# Equilibrium swelling of a polyurethane layer glued to the platen

A nonporous polyurethane pad layer is glued by its lower face to a rigid platen, and its upper face touches a pure liquid solvent. The following premises hold throughout.

- The deformation is uniform. The glue fixes both in-plane stretches at 1, so the layer swells through its thickness.
- Polymer and solvent mix without change of total volume. The solvent has molar volume $V_1$ in the liquid and in the network.
- The dry network is free of stress, and its dimensions are the same at all temperatures considered.
- Stresses are measured relative to the pressure of the liquid, with tension positive. No polishing load acts on the upper face.

The polymer volume fraction is $f$, the dry thickness $h_0$ and the swollen thickness $h$. Energies are counted per unit volume of dry polymer, and $J$ is the swollen volume divided by the dry volume.

## Problem 1. Elastic energy of a glued layer

The network is neo-Hookean with a logarithmic volume term,

$$W=\frac G2\left(\lambda_1^2+\lambda_2^2+\lambda_3^2-3-2\ln J\right),\qquad J=\lambda_1\lambda_2\lambda_3,$$

where $G$ is the shear modulus of the dry network and direction 3 is the thickness. Express $h/h_0$ through $f$, and find how $W$ changes with $J$ in the glued layer.

**Solution.** The amount of polymer is conserved, so its share of the swollen volume is $f=1/J$. With $\lambda_1=\lambda_2=1$ the volume ratio equals the thickness stretch:

$$\frac{h}{h_0}=\lambda_3=J=\frac1f .$$

The energy becomes

$$W=\frac G2\left(J^2-1-2\ln J\right),$$

and its derivative is

$$\frac{dW}{dJ}=G\left(J-\frac1J\right)=G\left(\frac1f-f\right).$$

The derivative vanishes at $J=1$, in agreement with a dry state free of stress. It is positive for $J>1$, so the network resists swelling.

## Problem 2. Energy of mixing

Let $C$ be the number of moles of solvent per unit dry volume. The Flory–Huggins energy of mixing for a network, whose chains have no translational entropy, is

$$A_{\rm mix}=RT\,C\left[\ln(1-f)+\chi f\right],$$

with the pure liquid as the zero of energy. The interaction parameter $\chi$ does not depend on composition. Find $dA_{\rm mix}/dJ$.

**Solution.** The added volume is the volume of the solvent, so $J=1+V_1C$ and $C=(J-1)/V_1$. With $f=1/J$,

$$\frac{V_1A_{\rm mix}}{RT}=(J-1)\left[\ln\left(1-\frac1J\right)+\frac{\chi}{J}\right].$$

The product rule gives three contributions:

1. The derivative of the factor $J-1$ leaves the bracket, $\ln(1-f)+\chi f$.
2. The derivative of the logarithm is $1/[J(J-1)]$. Multiplied by $J-1$ it gives $1/J=f$.
3. The derivative of $\chi/J$ is $-\chi/J^2$. Multiplied by $J-1$ it gives $-\chi(f-f^2)$.

The terms linear in $\chi f$ cancel in the sum:

$$\frac{dA_{\rm mix}}{dJ}=\frac{RT}{V_1}\left[\ln(1-f)+f+\chi f^2\right].$$

Since $dJ=V_1\,dC$, the product $V_1\,dA_{\rm mix}/dJ$ is the mixing part of the solvent's chemical potential relative to the pure liquid.

## Problem 3. The swelling equation

Find the condition for equilibrium between the glued layer and the liquid. Show that it has one solution with $0<f<1$ for every real $\chi$ and every $G>0$, and that this solution is a minimum of the energy.

**Solution.** The total volume of layer and liquid is conserved, so the ambient pressure does no net work. Equilibrium at fixed temperature then minimises $A=W+A_{\rm mix}$ over $J$. Adding the two derivatives gives

$$\frac{dA}{dJ}=\frac{RT}{V_1}F(f),$$

$$F(f)=\ln(1-f)+f+\chi f^2+g\left(\frac1f-f\right),\qquad g=\frac{GV_1}{RT}.$$

The equilibrium condition is therefore

$$\boxed{\ln(1-f)+f+\chi f^2+\frac{GV_1}{RT}\left(\frac1f-f\right)=0,\qquad h=\frac{h_0}{f}}$$

To count the solutions, divide $F$ by $f^2$ and insert the series $\ln(1-f)=-\sum_{k\ge1}f^k/k$:

$$\frac{F(f)}{f^2}=\varphi(f)+g\left(f^{-3}-f^{-1}\right),\qquad \varphi(f)=\chi-\sum_{k=2}^{\infty}\frac{f^{k-2}}{k}.$$

The function $\varphi$ decreases strictly on $0<f<1$. The elastic part has the derivative $g(-3f^{-4}+f^{-2})$, which is negative there because $f^2<3$. Thus $F/f^2$ decreases strictly. It tends to $+\infty$ as $f\to0$, through the elastic part, and to $-\infty$ as $f\to1$, where the series diverges. It crosses zero once.

For $J$ below its equilibrium value, $f$ is above the root, so $F<0$ and $A$ falls with $J$. For $J$ above it, $F>0$ and $A$ rises. The root is the global minimum on $J>1$. At the root the derivative of $F/f^2$ equals $F'(f)/f^2$, and this derivative is negative. Hence $F'(f)<0$ there, a sign needed in Problem 6.

## Problem 4. In-plane stress in the glued layer

Find the in-plane stress in the swollen layer.

**Solution.** The layer exchanges solvent with a liquid whose chemical potential is the zero of energy. The work of an external force during a slow change of stretch is then the change of $A(\lambda_1,\lambda_2,\lambda_3)$. The true stress, per unit swollen area, is

$$\sigma_i=\frac{\lambda_i}{J}\frac{\partial A}{\partial\lambda_i}
=\frac GJ\left(\lambda_i^2-1\right)+\frac{dA_{\rm mix}}{dJ}.$$

The last term is the same in all directions, because $A_{\rm mix}$ depends on the stretches through $J$ and $\lambda_i\,\partial J/\partial\lambda_i=J$.

In the thickness direction $\lambda_3=J=1/f$, and the free upper face requires $\sigma_3=0$:

$$\frac{dA_{\rm mix}}{dJ}=-G\left(\frac1f-f\right).$$

This is the swelling equation again, now as a balance of forces. In the plane $\lambda_1=\lambda_2=1$, so the elastic term vanishes and

$$\sigma_1=\sigma_2=-G\left(\frac1f-f\right).$$

The layer is under in-plane compression of magnitude $P=G(1/f-f)$.

## Problem 5. Glued layer and free layer

A second layer of the same network is detached and swells equally in all directions. Let its equilibrium polymer fraction be $f_s$. Show that the glued layer takes up less solvent, yet grows more in thickness.

**Solution.** For free swelling $\lambda_1=\lambda_2=\lambda_3=J^{1/3}$, so

$$W=\frac G2\left(3J^{2/3}-3-2\ln J\right),\qquad \frac{dW}{dJ}=G\left(f^{1/3}-f\right).$$

The equilibrium condition for the free layer is

$$\ln(1-f_s)+f_s+\chi f_s^2+g\left(f_s^{1/3}-f_s\right)=0 .$$

Division by $f_s^2$ again gives a strictly decreasing function, since the derivative of $f^{-5/3}-f^{-1}$ is $-\tfrac53f^{-8/3}+f^{-2}<0$ for $0<f<1$. It has the same limits as before, so $f_s$ is unique.

*Solvent uptake.* For $0<f<1$ one has $1/f>f^{1/3}$. The glued function $F$ is therefore positive at $f_s$. Since $F$ is positive below its root and negative above it, the glued root satisfies $f>f_s$. The glued layer holds less solvent.

*Thickness.* Set $u=f_s^{1/3}$, so that $1/u$ is the thickness stretch of the free layer. In terms of $\varphi$ from Problem 3, the free condition reads

$$u^6\varphi(u^3)=-g\left(u-u^3\right),$$

which shows that $\varphi(u^3)<0$. Since $g(1/u-u)=g(u-u^3)/u^2=-u^4\varphi(u^3)$, the glued function at $u$ is

$$F(u)=u^2\varphi(u)+g\left(\frac1u-u\right)=u^2\left[\varphi(u)-u^2\varphi(u^3)\right].$$

Because $u>u^3$ and $\varphi$ decreases, $\varphi(u)<\varphi(u^3)$. Because $\varphi(u^3)$ is negative and $u^2<1$, also $\varphi(u^3)<u^2\varphi(u^3)$. Hence $F(u)<0$ and the glued root lies below $u$. Altogether

$$f_s<f<f_s^{1/3},\qquad\text{so}\qquad \frac1f>f_s^{-1/3}.$$

The constraint reduces the added volume but directs all of it into the thickness.

## Problem 6. Response to temperature at fixed $\chi$

Let $\chi$ and $V_1$ be independent of temperature, and let the modulus follow $G\propto T^m$. Find the logarithmic slope of the thickness with temperature.

**Solution.** Temperature enters the swelling equation through $g=GV_1/(RT)\propto T^{m-1}$ alone. Differentiating $F(f,g)=0$ gives

$$F'(f)\,df+\left(\frac1f-f\right)dg=0,$$

where the prime is the derivative at fixed $g$,

$$F'(f)=-\frac{f}{1-f}+2\chi f-g\left(\frac1{f^2}+1\right).$$

The logarithmic sensitivity of $f$ to $g$ is therefore

$$S=\frac{d\ln f}{d\ln g}
=\frac{g\left(1/f-f\right)}{\dfrac{f^2}{1-f}-2\chi f^2+g\left(\dfrac1f+f\right)} .$$

The denominator is $-fF'(f)$, which is positive at equilibrium by Problem 3, so $S>0$. With $h=h_0/f$ and $d\ln g=(m-1)\,d\ln T$,

$$\frac{d\ln h}{d\ln T}=(1-m)\,S .$$

Two cases follow.

- **Fixed modulus, $m=0$.** Heating lowers $g$, and the layer thickens.
- **Entropic modulus, $m=1$.** Here $G=\nu RT$, with $\nu$ the fixed number of moles of elastic chains per unit dry volume. Then $g=\nu V_1$ does not depend on temperature, and the thickness stays the same. The compression $P=G(1/f-f)$ grows in proportion to $T$.

A statement that $\chi$ is fixed thus does not settle the effect of heating. The temperature law of $G$ has to be given as well.

## Problem 7. A warm pad at 333 K compared with 298 K

A model pad layer has an assumed dry thickness of 1 mm, an assumed modulus $G$ of 20 MPa at 298 K and an assumed $\chi$ of 1.2 at both temperatures. The model solvent has an assumed molar volume of 18 cm³/mol. Find the thickness and the in-plane compression at both temperatures, for a fixed and for an entropic modulus. Compare the cool layer with a free one.

**Solution.** At 298 K the elastic parameter is $g=GV_1/(RT)$ = 0.1453. The root of the swelling equation is $f$ = 0.8094, so the thickness grows by the factor $1/f$ = 1.236.

For the free layer the condition of Problem 5 gives $f_s$ = 0.7889. Its volume grows by the factor 1.268 and its thickness by the factor 1.082. The glued layer has the smaller volume and the larger thickness, as Problem 5 requires.

The glued layer is compared with the free one over a range of $\chi$, with $G$ held at 20 MPa, the temperature at 298 K and $V_1$ at 18 cm³/mol. The single curve of the glued layer, whose volume and thickness grow by the same factor, runs between the volume and thickness curves of the free layer. All three fall as $\chi$ rises, and the gaps between them narrow.

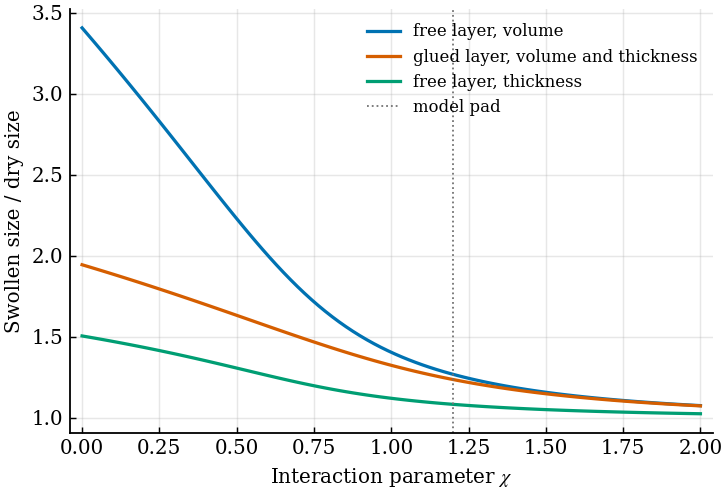

At 333 K there are two cases. With $G$ fixed, $g$ drops to 0.1300 and the equation is solved anew. With $G\propto T$, the modulus rises to 22.3 MPa, $g$ keeps its value, and so does $f$.

| Quantity | 298 K | 333 K, $G$ fixed | 333 K, $G\propto T$ |
|---|---|---|---|
| $g$ | 0.1453 | 0.1300 | 0.1453 |
| $f$ | 0.8094 | 0.8069 | 0.8094 |
| $h$ (mm) | 1.2355 | 1.2394 | 1.2355 |
| $P$ (MPa) | 8.524 | 8.651 | 9.525 |

With fixed modulus the warm layer is thicker by 3.83 µm, or 0.310 percent of its thickness at 298 K. The slope formula gives a check. At 298 K the sensitivity is $S$ = 0.0287, and holding it constant over the interval gives

$$\frac{h(T_2)}{h(T_1)}\approx\left(\frac{T_2}{T_1}\right)^{S},$$

where $T_1$ and $T_2$ are the lower and the higher temperature. This estimate yields an increase of 3.94 µm.

With entropic modulus the thickness change is zero, while the compression rises by the factor $T_2/T_1$ = 1.117. In this model, heating at fixed $\chi$ therefore thickens the glued layer when $G$ is fixed, and raises its compression without changing its thickness when $G$ is proportional to $T$.